# Coalescing turning points: barrier transmission and tunnel splitting

**Problem.** A hydrogen atom shared between two equivalent sites next to an oxygen atom in niobium is modelled as a particle of mass $m$ on a line, in the static potential

$$V(x)=V_0\left(1-\frac{x^2}{a^2}\right)^2,$$

with an assumed barrier height $V_0$ and an assumed site separation $2a$. Find the barrier transmission and the splitting of the ground doublet. Derive their limits, leading corrections and crossovers, and evaluate them for H and D.

**Conventions.** The energy $E$ is measured from the well bottoms, and $p^2/m=2(E-V)$. The temperature is $\theta$. The transmission $T$ is the ratio of transmitted to incident flux of the WKB waves on the two flanks of the barrier, for one encounter. The splitting $\Delta$ is the full distance between the two lowest levels.

## 1. Dimensional analysis

The curvatures at the minima and at the top define the frequencies $\omega=\sqrt{8V_0/ma^2}$ and $\omega_b=\omega/\sqrt2$. The four quantities $m,a,V_0,\hbar$ contain three dimensions, so they form one dimensionless group,

$$\Lambda=\frac{a\sqrt{8mV_0}}{\hbar}=\frac{m\omega a^2}{\hbar}=\frac{8V_0}{\hbar\omega}.$$

With $y=x/a$ and $\varepsilon=E/\hbar\omega$, the Schrödinger equation is

$$\frac{d^2\psi}{dy^2}=\left[\frac{\Lambda^2}{4}(1-y^2)^2-2\Lambda\varepsilon\right]\psi. \tag{1}$$

Hence $T$ is a function of $\Lambda$ and $s=\sqrt{E/V_0}$, and $\Delta=\hbar\omega f(\Lambda)$. The single function $G=d\ln f/d\ln\Lambda$ fixes all three scaling exponents:

$$\frac{\partial\ln\Delta}{\partial\ln m}=\frac{G-1}{2},\qquad \frac{\partial\ln\Delta}{\partial\ln V_0}=\frac{G+1}{2},\qquad \frac{\partial\ln\Delta}{\partial\ln a}=G-1. \tag{2}$$

## 2. Uniform transmission

For $s<1$ the barrier lies between the turning points $y=\pm b$, with $b^2=1-s$. Its action is

$$K=\frac1\hbar\int|p|\,dx=\frac\Lambda2\int_{-b}^{b}\sqrt{(1-y^2)^2-s^2}\,dy=\frac{2\Lambda}{3}\sqrt{1+s}\,\big[\mathbf E(\mu)-s\,\mathbf K(\mu)\big]. \tag{3}$$

Here $\mathbf K$ and $\mathbf E$ are the complete elliptic integrals of parameter (squared modulus) $\mu=(1-s)/(1+s)$. The turning points coalesce at $s=1$ and move to $\pm i\sqrt{s-1}$ for $s>1$. The last form of (3) then continues $K$ to negative values, with $-K=\int|p||dx|/\hbar$ taken between the imaginary turning points.

Take $\Lambda\gg1$ at fixed $s$. Define a new variable $\zeta$ and a new function $W$ by

$$\left(\frac{\zeta^2}{4}-\kappa\right)\left(\frac{d\zeta}{dx}\right)^2=\frac{p^2}{\hbar^2},\qquad \psi=\left(\frac{dx}{d\zeta}\right)^{1/2}W(\zeta).$$

With primes denoting $d/d\zeta$, this gives

$$W''+\left[\frac{\zeta^2}{4}-\kappa+\frac12\{x,\zeta\}\right]W=0,\qquad \{x,\zeta\}=\frac{x'''}{x'}-\frac32\left(\frac{x''}{x'}\right)^2 .$$

The map is regular at the turning points if they go to $\zeta=\pm2\sqrt\kappa$. Equating the actions between them gives $K=\int\sqrt{\kappa-\zeta^2/4}\,d\zeta=\pi\kappa$. The two zeros on each side then merge together, so the map stays regular at $s=1$. Since $\zeta\propto\sqrt\Lambda$, the term $\{x,\zeta\}$ is of order $1/\Lambda$ across the barrier. Dropping it leaves the parabolic cylinder equation.

The solution that is purely outgoing on the right is $W=D_\nu(z)$, with $\nu=-\tfrac12-i\kappa$ and $z=\zeta e^{-i\pi/4}$. For $\zeta\to+\infty$ it behaves as $z^\nu e^{-z^2/4}$. For $\zeta\to-\infty$, where $\arg z=3\pi/4$,

$$D_\nu(z)\sim z^\nu e^{-z^2/4}-\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{i\pi\nu}z^{-\nu-1}e^{z^2/4}.$$

The first term is the reflected wave and the second is the incident wave. Each wave has a modulus proportional to $|\zeta|^{-1/2}$ and the wave number $|\zeta|/2$. With $|\Gamma(\tfrac12+i\kappa)|^2=\pi/\cosh\pi\kappa$, the incident, reflected and transmitted fluxes are in the ratio

$$2e^{\pi\kappa/2}\cosh\pi\kappa\;:\;e^{3\pi\kappa/2}\;:\;e^{-\pi\kappa/2}.$$

The last two add up to the first. To leading order in $1/\Lambda$, below, at and above the top,

$$\boxed{T=\frac{1}{1+e^{2K}}} \tag{4}$$

## 3. Limits in energy and temperature

Expanding (4) gives three regimes.

| Regime | Expansion of (4) |
|---|---|
| Tunnelling, $K\gg1$ | $T=e^{-2K}(1-e^{-2K}+\dots)$ |
| Barrier top, $\lvert K\rvert\ll1$ | $T=\tfrac12-\tfrac12K+\tfrac16K^3+\dots$ |
| Above the barrier, $-K\gg1$ | $1-T=e^{2K}(1-e^{2K}+\dots)$ |

**Near the top.** Put $\delta=1-E/V_0$ and substitute $v^2=2y^2-y^4$ in (3). The integrand becomes $\sqrt{\delta-v^2}$, and $dy=(1+3v^2/8+\dots)\,dv/\sqrt2$. Therefore

$$K=\frac{V_0-E}{2E_c}\left[1+\frac{3\delta}{32}+O(\delta^2)\right],\qquad E_c=\frac{\hbar\omega_b}{2\pi}. \tag{5}$$

The crossover from tunnelling to free passage occupies an energy window of order $E_c$ around $V_0$. Its relative width is $E_c/V_0=2\sqrt2/(\pi\Lambda)$.

**Near the bottom.** For $s\ll1$, the logarithmic series of the elliptic integrals about $\mu=1$ give

$$\frac K\Lambda=\frac23-\frac{s^2}{8}(\ell+1)-\frac{s^4}{512}(6\ell-17)+\dots,\qquad \ell=\ln\frac{64}{s^2}. \tag{6}$$

**Thermal flux.** Let $Q$ be the Boltzmann average of $T$ divided by that of a classical step at $V_0$. Keep the linear term of (5) and extend the integral over all energies. With $t=e^{(V_0-E)/E_c}$,

$$Q=r\int_0^\infty\frac{t^{r-1}}{1+t}\,dt=\frac{\pi r}{\sin\pi r},\qquad r=\frac{\theta_c}{\theta}<1,\qquad \theta_c=\frac{E_c}{k_B}. \tag{7}$$

At high temperature $Q=1+\pi^2r^2/6+\dots$. As $r\to1$, $Q\simeq r/(1-r)$ diverges, because the integrand ceases to decay below the top. For $r$ slightly above 1, the quadratic term of (5) puts the maximum of $e^{-2K-E/k_B\theta}$ at $\delta=\tfrac{16}{3}(r-1)$. Thus $\theta_c$ is the crossover temperature below which the dominant energy moves down into the barrier.

## 4. The ground doublet

Cross-multiplying the Schrödinger equations of the even and odd states and integrating over $x>0$ gives

$$\Delta\int_0^\infty\psi_e\psi_o\,dx=\frac{\hbar^2}{m}\,\frac{\psi_e(0)\,\psi_o'(0)}{2},$$

where the prime now means $d/dx$. For $\Lambda\gg1$ write $\psi_{e,o}=[\phi(x)\pm\phi(-x)]/\sqrt2$. Here $\phi$ is the normalised solution concentrated in the right well and decaying through the barrier. Up to exponentially small terms the integral is $\tfrac12$, so

$$\Delta=\frac{2\hbar^2}{m}\,\phi(0)\,\phi'(0). \tag{8}$$

At $E=\hbar\omega/2$ the two turning points of a well lie one oscillator length $\sqrt{\hbar/m\omega}$ from its minimum. This is also the width of the state, so they too must be mapped as a pair. With $\xi=(a-x)\sqrt{2m\omega/\hbar}$, the comparison equation is $d^2W/d\xi^2+(\nu+\tfrac12-\xi^2/4)W=0$. Its nodeless decaying solution has $\nu=0$, giving

$$\phi=\left(\frac{m\omega}{\pi\hbar}\right)^{1/4}e^{-\xi^2/4}.$$

The action measured from the turning point $\xi=\sqrt2$ into the barrier is

$$J=\int_{\sqrt2}^{\xi}\sqrt{\frac{t^2}{4}-\frac12}\,dt=\frac{\xi^2}{4}-\frac12\ln(\sqrt2\,\xi)-\frac14+O(\xi^{-2}).$$

In the range $1\ll\xi\ll\Lambda^{1/6}$ the cubic term of the potential does not yet affect the exponent, and $\sqrt2\,\xi\simeq2|p|/\sqrt{m\hbar\omega}$. Eliminating $\xi$ puts $\phi$ into WKB form:

$$\phi^2=\frac{m\omega}{2\sqrt{\pi e}\,|p|}\,e^{-2J}.$$

This form continues to $x=0$, where $\phi'=|p|\phi/\hbar$ and $J=K_0/2$. Here $K_0$ is the action (3) at $E=\hbar\omega/2$, that is, at $s^2=4/\Lambda$. Equation (8) gives, to leading order for $\Lambda\gg1$,

$$\boxed{\Delta\simeq\frac{\hbar\omega}{\sqrt{\pi e}}\,e^{-K_0}} \tag{9}$$

The splitting carries the amplitude factor $e^{-K}$, whereas the transmission carries its square.

## 5. Deep wells: the leading correction

Inserting (6) into (9), with $\ell=\ln16\Lambda$, gives

$$\frac{\hbar\omega}{\sqrt{\pi e}}e^{-K_0}=\Delta_0\left[1+\frac{6\ell-17}{32\Lambda}+\dots\right],\qquad \Delta_0=4\hbar\omega\sqrt{\frac\Lambda\pi}\,e^{-2\Lambda/3}.$$

The matching in part 4 dropped terms of this order, so the correction to $\Delta$ itself must be found from (1). The logarithmic derivative $w=d\ln\phi/dy$ obeys

$$\frac{dw}{dy}+w^2=\frac{\Lambda^2}{4}(1-y^2)^2-2\Lambda\varepsilon .$$

Expand $w$ and $\varepsilon$ in powers of $1/\Lambda$. Regularity at $y=1$ fixes the energy at each order:

$$w=\frac\Lambda2(1-y^2)-\frac1{1+y}-\frac{y+3}{2\Lambda(1+y)^3}+\dots,\qquad \varepsilon=\frac12-\frac1{4\Lambda}+\dots$$

Rescale $\phi$ so that $\phi=1$ at $y=1$. Then (8) reads $f=2\phi(0)^2w(0)/(\Lambda N)$, with $N=\int\phi^2dy$. Three factors are needed to relative order $1/\Lambda$.

1. Integrating $w$ from 1 to 0 gives $\phi(0)^2=4e^{-2\Lambda/3}\,[1+5/(4\Lambda)]$.
2. The slope is $w(0)=(\Lambda/2)(1-2/\Lambda)$.
3. With $u=y-1$, the density near the minimum is $\phi^2\simeq e^{-\Lambda u^2-\Lambda u^3/3}(1+u/2)^{-2}$. The even corrections to the Gaussian are $3u^2/4+\Lambda u^4/3+\Lambda^2u^6/18$. Their averages give $N=\sqrt{\pi/\Lambda}\,[1+35/(48\Lambda)]$.

Since $\tfrac54-2-\tfrac{35}{48}=-\tfrac{71}{48}$,

$$\Delta=\Delta_0\left[1-\frac{71}{48\Lambda}+O(\Lambda^{-2})\right],\qquad G=-\frac{2\Lambda}{3}+\frac12+\frac{71}{48\Lambda}+\dots \tag{10}$$

Formula (9) therefore exceeds $\Delta$ by the leading relative amount $(18\ln16\Lambda+91)/(96\Lambda)$, which vanishes as $\Lambda\to\infty$. At fixed potential, the leading mass dependence is $\Delta\propto m^{-1/4}e^{-2\Lambda/3}$ with $\Lambda\propto\sqrt m$.

## 6. Shallow wells and the crossover in Λ

The substitution $y=(2/\Lambda)^{1/3}q$ balances the kinetic and quartic terms. For any $\Lambda$ the Hamiltonian becomes

$$\frac{H}{\hbar\omega}=\frac\Lambda8+(32\Lambda)^{-1/3}\left[-\frac{d^2}{dq^2}+q^4-\beta q^2\right],\qquad \beta=(2\Lambda^2)^{1/3}. \tag{11}$$

For $\Lambda\ll1$ the term in $\beta$ is a perturbation of the pure quartic oscillator, and

$$f=(32\Lambda)^{-1/3}\left[c_0-c_1\beta+O(\beta^2)\right],\qquad G=-\frac13-\frac{2c_1}{3c_0}\beta+\dots \tag{12}$$

Here $c_0$ is the lowest gap of the bracketed operator in (11) at $\beta=0$. The coefficient $c_1=\langle q^2\rangle_1-\langle q^2\rangle_0$ is minus the slope of that gap with respect to $\beta$. Diagonalisation on a grid of spacing 0.18 in $q$, at $\beta=0$ and $\beta=\pm0.001$, gives $c_0=2.739$ and $c_1=0.540$. By (2), the limit is the power law $\Delta\propto m^{-2/3}V_0^{1/3}a^{-4/3}$.

The crossover between the power law and the exponential lies at $\Lambda=4$. There $\hbar\omega/2=V_0$, the inner turning points coalesce and $K_0=0$. The table compares the three formulas for $f=\Delta/\hbar\omega$ with the grid diagonalisation of (11).

| $\Lambda$ | Grid | Shallow (12) | Uniform (9) | Deep (10) |
|---|---|---|---|---|
| 1/4 | 1.232 | 1.235 | – | – |
| 1 | 0.637 | 0.649 | – | – |
| 4 | 0.173 | 0.204 | 0.342 | 0.198 |
| 10 | 0.00754 | – | 0.00953 | 0.00774 |
| 20 | 1.51 × 10⁻⁵ | – | 1.68 × 10⁻⁵ | 1.51 × 10⁻⁵ |

At $\Lambda=4$, both (10) and (12) differ from the grid value by less than a quarter of it.

The splitting turns from a slow power law into an exponential fall around $\Lambda=4$, as the grid values of $f$ show on logarithmic axes. The two curves are the leading terms of (12) and (10), $c_0(32\Lambda)^{-1/3}$ and $\Delta_0/\hbar\omega$, which depend on $\Lambda$ alone. The grid values approach the first at small $\Lambda$ and the second at large $\Lambda$, in both cases from below, since both leading corrections are negative.

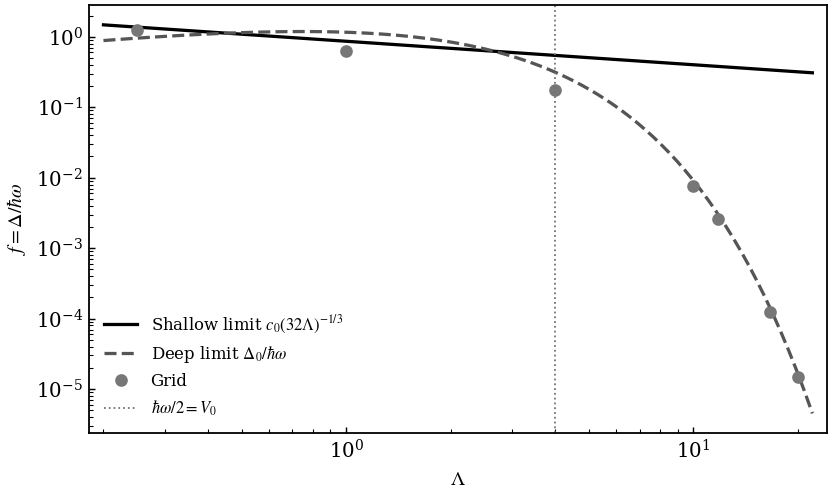

## 7. Unequal sites

Let the site energies differ by $A$, with $|A|\ll\hbar\omega$ and $\Lambda\gg1$, and hold $\Delta$ fixed. In the basis of the two localised states, the Hamiltonian has diagonal elements $\pm A/2$ and off-diagonal elements $-\Delta/2$. Its gap is

$$\sqrt{\Delta^2+A^2}\simeq\begin{cases}\Delta+A^2/2\Delta, & |A|\ll\Delta,\\ |A|+\Delta^2/2|A|, & |A|\gg\Delta.\end{cases}$$

The states cross over from delocalised to localised at $|A|=\Delta$.

Let the bias arise from strain $\eta$ as $A=\gamma(\eta_{11}-\eta_{22})$, with an assumed coupling $\gamma$. In a linearly elastic cubic crystal, a uniaxial stress $\sigma$ along cube axis 1 gives $\eta_{11}-\eta_{22}=\sigma/(C_{11}-C_{12})$. The crossover stress is therefore

$$\sigma_c=(C_{11}-C_{12})\,\Delta/\gamma. \tag{13}$$

## 8. Numbers for the model of H and D in Nb

Assume $V_0=200$ meV, $a=0.06$ nm and $\gamma=0.1$ eV for both isotopes. The results below belong to this model. The masses are 1.008 amu and 2.014 amu. The elastic constants of Nb are the room-temperature values compiled by Blaschke, $C_{11}=246.5$ GPa and $C_{12}=134.5$ GPa.

| Quantity | H | D |
|---|---|---|
| $\Lambda$ | 11.8 | 16.7 |
| $\hbar\omega$ (meV) | 136 | 96.0 |
| $E_c$ (meV) | 15.3 | 10.8 |
| $\theta_c$ (K) | 177 | 125 |
| $Q$ at 300 K, from (7) | 1.94 | 1.36 |
| $K_0$ | 4.69 | 7.78 |
| $\Delta$ from (9) (meV) | 0.425 | 0.0137 |
| $\Delta$ from (10) (meV) | 0.356 | 0.0121 |
| $\Delta$ from the grid (meV) | 0.350 | 0.0120 |
| $\sigma_c$ from (13) with the grid $\Delta$ (MPa) | 392 | 13.5 |

Both isotopes lie on the deep-well side, $\Lambda>4$. Formula (9) exceeds the grid splitting by 21% for H and 14% for D. Formula (10) reduces these excesses to 1.6% and 0.68%.

For H, (2) and (10) give the exponents −4.1 for the mass, −3.1 for the barrier height and −8.2 for the separation. The splitting is thus most sensitive to the separation.

Replacing H by D lowers $E_c$ and $\theta_c$ by the factor $\sqrt{m_D/m_H}=1.41$. It lowers $\Delta$, and with it $\sigma_c$, by the factor 29.4 according to (10) and 29.1 according to the grid.